# Closed-orbit formula for hydrogen in a magnetic field at fixed scaled energy

## Premises

1. Atomic units are used. The nucleus is fixed, and the electron is nonrelativistic and spinless. A uniform field $B$ points along $z$, and $\gamma=B/B_0$ with $B_0=\hbar/(ea_0^2)$, which is 2.35 × 10⁵ T.
2. Light polarised along $z$ is absorbed in a first-order electric dipole transition from a real, low-lying state $\psi_i$ with energy $E_i$ and $L_z=0$. The final states then have $L_z=0$, the paramagnetic term $\gamma L_z/2$ drops out, and with $\rho^2=x^2+y^2$
$$H=\frac{p^2}{2}-\frac1r+\frac{\gamma^2\rho^2}{8}.$$
3. The limit $w=\gamma^{-1/3}\to\infty$ is taken at fixed $\varepsilon=E\gamma^{-2/3}<0$, and each term of the spectrum is kept to its leading order in $1/w$. In this limit $\psi_i$ is the field-free state and $E-E_i\to|E_i|$.
4. The spectrum is averaged over energy, which cuts off long propagation times. The average gives full weight to orbits that return to the nucleus before a fixed value of $\gamma t$ and none to later ones. The retained orbits are isolated: the quantity $m_k$ defined in Step 2 is not zero.

Put $s=z\psi_i$. Since $\operatorname{Im}(x+i0)^{-1}=-\pi\delta(x)$, the oscillator strength per unit energy is

$$f=2|E_i|\sum_n|\langle n|s\rangle|^2\,\delta(E-E_n)=-\frac{2|E_i|}{\pi}\operatorname{Im}\langle s|\Psi\rangle,\qquad \Psi=(E+i0-H)^{-1}s. \tag{1}$$

Thus $\Psi$ is the wave emitted by the source $s$, and it is needed where $s$ is concentrated, near the nucleus.

## Step 1. Scaling

Substitute $\mathbf r=w^2\tilde{\mathbf r}$, $\mathbf p=\tilde{\mathbf p}/w$ and $t=w^3\tilde t$. With $\gamma^2=w^{-6}$, each term of $H$ acquires the factor $w^{-2}$:

$$w^2H=\frac{\tilde p^2}{2}-\frac1{\tilde r}+\frac{\tilde\rho^2}{8}=\varepsilon,\qquad [\tilde x,\tilde p_x]=\frac{i}{w}.$$

The scaled classical motion depends on $\varepsilon$ alone, and the effective Planck constant is $1/w=\gamma^{1/3}$. Premise 3 is therefore the semiclassical limit. The action of an orbit $k$ is

$$\int_k\mathbf p\cdot d\mathbf r=2\pi wS_k,\qquad S_k(\varepsilon)=\frac1{2\pi}\int_k\tilde{\mathbf p}\cdot d\tilde{\mathbf r}. \tag{2}$$

## Step 2. Removing the Coulomb singularity

Introduce semiparabolic coordinates

$$\mu=R\cos\frac\theta2,\qquad \nu=R\sin\frac\theta2,\qquad R=\sqrt{2r},$$

where $\theta$ is the polar angle, so that $\rho=\mu\nu$ and $z=(\mu^2-\nu^2)/2$. Outside the source, multiplying $(H-E)\Psi=0$ by $R^2$ gives

$$-\frac12\left(\frac1\mu\partial_\mu\mu\,\partial_\mu+\frac1\nu\partial_\nu\nu\,\partial_\nu\right)\Psi+U\Psi=2\Psi,\qquad U=-ER^2+\frac{\gamma^2}{8}\mu^2\nu^2R^2. \tag{3}$$

The corresponding classical motion obeys $\tfrac12(p_\mu^2+p_\nu^2)+U=2$ in the time $\tau$ defined by $d\tau=dt/R^2$. The action (2) is unchanged, because the new coordinates are a point transformation. Trajectories leave the origin with speed 2 at the angle $\theta/2$ to the $\mu$ axis. Under scaling, $\mu$, $\nu$ and $\tau$ are $w$ times their scaled values, and the momenta $p_\mu$, $p_\nu$ are unchanged.

A change $\delta\theta$ of the launch angle gives a transverse momentum $2\,\delta(\theta/2)=\delta\theta$. It displaces the trajectory sideways in the $(\mu,\nu)$ plane by $M(\tau)\,\delta\theta$, which defines $M$. Just after launch $M=\tau=R/2$. Since $M$ scales like $\mu$, its value when orbit $k$ returns to the origin is

$$M_k=w\,m_k(\varepsilon). \tag{4}$$

The waves will be matched in the zone $1\ll R\ll w^{1/2}$. There $U=-\varepsilon R^2/w^2+\mu^2\nu^2R^2/(8w^6)$ and the phase it produces both tend to zero, so the zero-energy Coulomb equation holds. A returning wavefront has a curvature of order $1/w$, which contributes a phase of order $R^2/w\to0$. It is therefore plane in this zone.

## Step 3. The outgoing wave and the smooth part

Expand $s=\sum_l s_l(r)Y_{l0}(\theta)$ with $Y_{l0}=\sqrt{(2l+1)/4\pi}\,P_l(\cos\theta)$. At zero energy the regular radial solution is $r^{-1/2}J_{2l+1}(\sqrt{8r})$, and the outgoing one is $r^{-1/2}H^{(1)}_{2l+1}(\sqrt{8r})$. The radial Green function is

$$g_l(r,r')=-\frac{2\pi i}{\sqrt{rr'}}\,J_{2l+1}(\sqrt{8r_<})\,H^{(1)}_{2l+1}(\sqrt{8r_>}).$$

The prefactor follows from the Wronskian $JH^{(1)\prime}-J'H^{(1)}=2i/(\pi x)$ at argument $x$: it makes $\tfrac12r^2\partial_rg_l$ jump by 1 at $r=r'$, as $(E-H)\Psi=s$ requires. Define the real quantities

$$b_l=\int_0^\infty s_l(r)\,J_{2l+1}(\sqrt{8r})\,r^{3/2}\,dr,\qquad \mathcal Y(\theta)=\sum_l(-1)^l\,b_l\,Y_{l0}(\theta). \tag{5}$$

The imaginary part of $g_l$ contains the product of two regular solutions. The directly emitted wave thus gives $\operatorname{Im}\langle s|\Psi\rangle=-2\pi\sum_lb_l^2$, and (1) yields the smooth part

$$f_0=4|E_i|\sum_lb_l^2. \tag{6}$$

In the matching zone $r_>=r$, $\sqrt{8r}=2R$, and $H^{(1)}_{2l+1}(2R)\simeq(-1)^l(\pi R)^{-1/2}e^{i(2R-3\pi/4)}$. The outgoing wave is then

$$\Psi_{\rm out}=-2i\sqrt{2\pi}\;R^{-3/2}\,\mathcal Y(\theta)\,e^{i(2R-3\pi/4)}. \tag{7}$$

## Step 4. The form of a returning wave

For $U=0$, equation (3) separates. Its regular solution for a wave arriving from the polar angle $\theta'$ is

$$\Phi_{\theta'}=J_0\!\left(2\mu\cos\tfrac{\theta'}2\right)J_0\!\left(2\nu\sin\tfrac{\theta'}2\right)=\frac{4\pi}{R}\sum_l(-1)^lJ_{2l+1}(2R)\,Y_{l0}(\theta)\,Y_{l0}(\theta'),$$

where the second form is Bateman's expansion of a product of Bessel functions. Orthonormality of the $Y_{l0}$ and (5) give $\langle s|\Phi_{\theta'}\rangle=\sqrt8\,\pi\,\mathcal Y(\theta')$. By (1), a returning wave $N_k\Phi_{\theta_k'}$ adds

$$\delta f_k=-4\sqrt2\,|E_i|\,\mathcal Y(\theta_k')\,\operatorname{Im}N_k \tag{8}$$

to the spectrum. The coefficient $N_k$ is found by matching incoming waves, using the large-argument form

$$J_0(y)\simeq(2\pi y)^{-1/2}\left[e^{-i(y-\pi/4)}+e^{i(y-\pi/4)}\right]. \tag{9}$$

The outgoing term of (9) lags the incoming one by $\pi/2$. A trajectory therefore loses the phase $\pi/2$ each time it meets $\mu=0$ or $\nu=0$.

## Step 5. Orbits off the axis

Let orbit $k$ leave at the angle $\theta_k$ and return from $\theta_k'$, both strictly between $0$ and $\pi$. Write $\Psi=(\mu\nu)^{-1/2}\chi$. Then (3) becomes a planar Schrödinger equation for $\chi$, with added terms $-1/(8\mu^2)-1/(8\nu^2)$ whose effect is the phase loss found from (9). Since $\mu\nu=\tfrac12R^2\sin\theta$, equation (7) gives

$$\chi_{\rm out}=-2i\sqrt{\frac{\pi\sin\theta_k}{R}}\;\mathcal Y(\theta_k)\,e^{i(2R-3\pi/4)}.$$

In WKB propagation the phase grows by the action, and the flux in a tube of trajectories is conserved. Hence $|\chi|^2$ times the speed times $|M|$ is constant. The speed is 2 at both ends, so the amplitude is multiplied by $\sqrt{R/(2|M_k|)}$.

By Maslov's rule the phase drops by $\pi/2$ at each simple caustic, that is, at each zero of $M$ and each turning point of zero speed. Let $\sigma_k$ count these together with the encounters with $\mu=0$ or $\nu=0$, excluding launch and final arrival. An intermediate passage through the nucleus meets both lines and counts twice. With

$$\Delta_k=2\pi wS_k-\frac\pi2\sigma_k-\frac{3\pi}4,$$

the returning plane wave is

$$\chi_{\rm ret}=-i\sqrt{\frac{2\pi\sin\theta_k}{|M_k|}}\;\mathcal Y(\theta_k)\,e^{i\Delta_k}\,e^{-i\xi},\qquad \xi=2\mu\cos\tfrac{\theta_k'}2+2\nu\sin\tfrac{\theta_k'}2 .$$

By (9), the part of $\Phi_{\theta_k'}$ that is incoming in both coordinates is

$$\frac{i\,e^{-i\xi}}{2\pi\sqrt{2\mu\nu\sin\theta_k'}}.$$

Setting $N_k$ times this equal to $(\mu\nu)^{-1/2}\chi_{\rm ret}$ gives

$$N_k=-4\pi^{3/2}\sqrt{\frac{\sin\theta_k\sin\theta_k'}{|M_k|}}\;\mathcal Y(\theta_k)\,e^{i\Delta_k}. \tag{10}$$

The matching radius has cancelled.

## Step 6. Orbits on the axis

The orbit along $+z$ has $\nu=0$ throughout, so (9) cannot be applied to $\nu$. Instead write $\Psi=\mu^{-1/2}\chi$ and read the $\nu$ term of (3) as the Laplacian of a transverse plane with radial coordinate $\nu$. From (7),

$$\chi_{\rm out}=-2i\sqrt{2\pi}\;R^{-1}\,\mathcal Y(0)\,e^{i(2R-3\pi/4)}.$$

The tube of trajectories now widens in two directions, and its cross section is proportional to $M^2$. The amplitude is multiplied by $R/(2|M_k|)$, so

$$\chi_{\rm ret}=-\frac{i\sqrt{2\pi}}{|M_k|}\,\mathcal Y(0)\,e^{i\Delta_k}\,e^{-2i\mu}.$$

The incoming part of $\Phi_0=J_0(2\mu)$ is $(4\pi\mu)^{-1/2}e^{i\pi/4}e^{-2i\mu}$. Matching gives

$$N_k=-\frac{2\sqrt2\,\pi}{|M_k|}\,\mathcal Y(0)\,e^{i(\Delta_k+\pi/4)}. \tag{11}$$

An orbit with $j$ traversals has $j$ turning points and $j-1$ intermediate encounters with $\mu=0$. Each of the $n_k$ zeros of $M$ after launch is a focus in two directions and counts twice. Therefore $\sigma_k=2j-1+2n_k$, and $\Delta_k+\pi/4=2\pi wS_k-\pi(j+n_k)$.

On the axis the diamagnetic term vanishes. With $\Omega=\sqrt{-2\varepsilon}$, one traversal is $\tilde\mu=(2/\Omega)\sin\Omega\tilde\tau$ for $0\le\tilde\tau\le\pi/\Omega$, and

$$S_\parallel=\frac1{2\pi}\int_0^{\pi/\Omega}4\cos^2(\Omega\tilde\tau)\,d\tilde\tau=(-2\varepsilon)^{-1/2}. \tag{12}$$

For $j$ traversals $S_k=jS_\parallel$. The orbit along $-z$ follows by exchanging $\mu$ and $\nu$, with $\mathcal Y(\pi)$ in place of $\mathcal Y(0)$.

## Step 7. Result

Insert (10) and (11) into (8), use $M_k=\gamma^{-1/3}m_k$ from (4), and add (6). Under premises 1–4,

$$\boxed{\,f=f_0+\sum_kC_k\sin(2\pi S_kw-\phi_k),\qquad w=\gamma^{-1/3}.\,} \tag{13}$$

The sum runs over the orbits closed at the nucleus, with one term for each launch angle and each return. Off the axis,

$$C_k=2^{9/2}\pi^{3/2}|E_i|\,\mathcal Y(\theta_k)\,\mathcal Y(\theta_k')\sqrt{\frac{\sin\theta_k\sin\theta_k'}{|m_k|}}\;\gamma^{1/6},\qquad \phi_k=\frac\pi2\sigma_k+\frac{3\pi}4. \tag{14}$$

On the axis,

$$C_k=16\pi|E_i|\,\frac{\mathcal Y(\theta_k)^2}{|m_k|}\;\gamma^{1/3},\qquad \phi_k=\pi(j+n_k). \tag{15}$$

The powers of $\gamma$ differ because the wave spreads in one transverse direction off the axis and in two on it. At fixed $\varepsilon$, the quantities $S_k$, $m_k$, $\theta_k$, $\theta_k'$ and $\phi_k$ do not depend on $w$. Each orbit therefore modulates the spectrum with the constant period $1/S_k$ in $w$, and a Fourier transform with kernel $e^{-2\pi iSw}$ has peaks at the scaled actions $S=S_k$.

## Numerical illustration

Take hydrogen at $\varepsilon=-0.11$, in the chaotic regime, and evaluate the first returns of the axial orbits and of the orbit in the plane $z=0$.

**Source.** Choose the $2p_0$ state, $\psi_i=re^{-r/2}Y_{10}/(2\sqrt6)$, with $E_i=-1/8$. Then

$$s=\frac{r^2e^{-r/2}}{2\sqrt6}\left(\frac{Y_{00}}{\sqrt3}+\frac{2Y_{20}}{\sqrt{15}}\right).$$

Equation (5) gives $b_0=0.781$ and $b_2=8b_0/\sqrt5$, so

$$\mathcal Y(\theta)=\frac{b_0}{\sqrt{4\pi}}\left[1+8P_2(\cos\theta)\right].$$

The bracket is $9$ on the axis and $-3$ in the plane. By (6), $f_0=4.21$ per hartree.

**Orbits.** Both kinds of orbit are straight lines in the $(\mu,\nu)$ plane. Write $\tilde R=R_m\sin u$ for $0\le u\le\pi$, and $g=du/d\tilde\tau$. Let $Q$ be the second derivative of $U$ across the line in scaled coordinates. The action and the linearised transverse motion are

$$S=\frac{R_m^2}{2\pi}\int_0^\pi g\cos^2u\,du,\qquad g\frac{d}{du}\left(g\frac{dm}{du}\right)+Qm=0,$$

with $m=0$ and $g\,dm/du=1$ at $u=0$, and $m_k=m(\pi)$.

*On the axis*, $R_m=2/\Omega$, $g=\Omega$ and $Q=\Omega^2+\tilde R^4/4$. Numerical integration gives $m_k=0.596$ with $n_k=10$ zeros, so $\phi_k=11\pi$.

*In the plane*, $\mu=\nu$ and $U=\Omega^2\tilde R^2/2+\tilde R^6/32$. The turning point $U=2$ lies at $R_m=1.93$. Energy conservation and expansion of $U$ across the line give

$$g^2=\Omega^2+\frac{R_m^4}{16}\left(1+\sin^2u+\sin^4u\right),\qquad Q=\Omega^2-\frac{\tilde R^4}{16}.$$

Since $g>\Omega$, the return time is shorter than $\pi/\Omega$. Since also $Q\le\Omega^2$, Sturm's comparison theorem excludes a zero of $m$ after launch. The turning point is the single caustic, so $\sigma_k=1$ and $\phi_k=5\pi/4$. Numerical integration gives $m_k=2.80$.

Equations (14) and (15) now give the amplitudes for large $w$:

| Orbit | $S_k$ | Period in $w$ | $\phi_k$ | $C_k/f_0$ |
|---|---|---|---|---|
| in the plane | 1.09 | 0.919 | $5\pi/4$ | $0.977\,w^{-1/2}$ |
| along $+z$ or $-z$, each | 2.13 | 0.469 | $11\pi$ | $9.85\,w^{-1}$ |

The two axial orbits contribute equally, and their phase $11\pi$ reverses the sign of the sine. With dots for the other closed orbits and the repetitions, the spectrum for $w\to\infty$ is

$$\frac{f}{f_0}=1+\frac{0.977}{\sqrt w}\sin\!\left(2\pi\cdot1.09\,w-\frac{5\pi}4\right)-\frac{19.7}{w}\sin\!\left(2\pi\cdot2.13\,w\right)+\dots$$

At $w=50$, which corresponds to a field of 1.88 T and an energy of −1.20 meV, the in-plane term has the amplitude $0.138\,f_0$.

As $w$ grows at fixed $\varepsilon=-0.11$, both modulations of the $2p_0$ spectrum weaken, as the logarithmic plot of their amplitudes relative to $f_0$ shows. The two axial orbits together dominate at first, but their wave spreads in two transverse directions and their term falls as $w^{-1}$, while the in-plane term falls only as $w^{-1/2}$. The amplitudes are equal at $w\approx410$, a field of 3.5 mT, and in weaker fields the in-plane term is the larger.

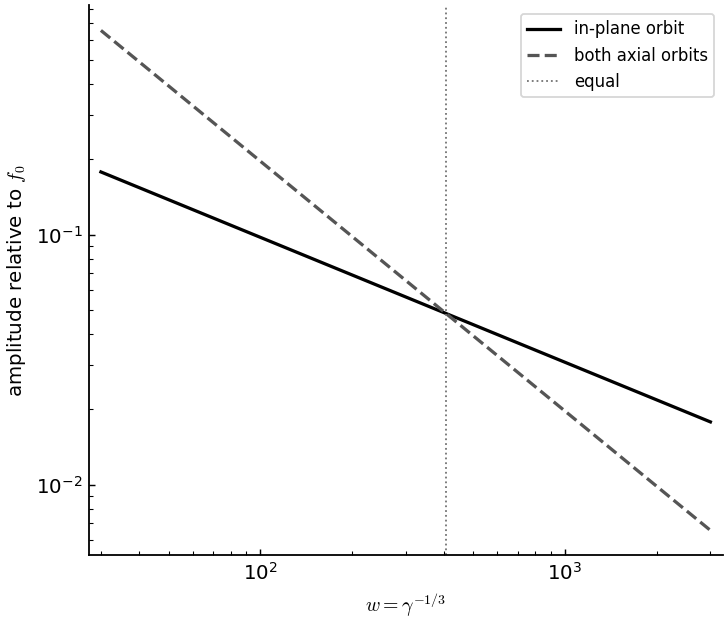

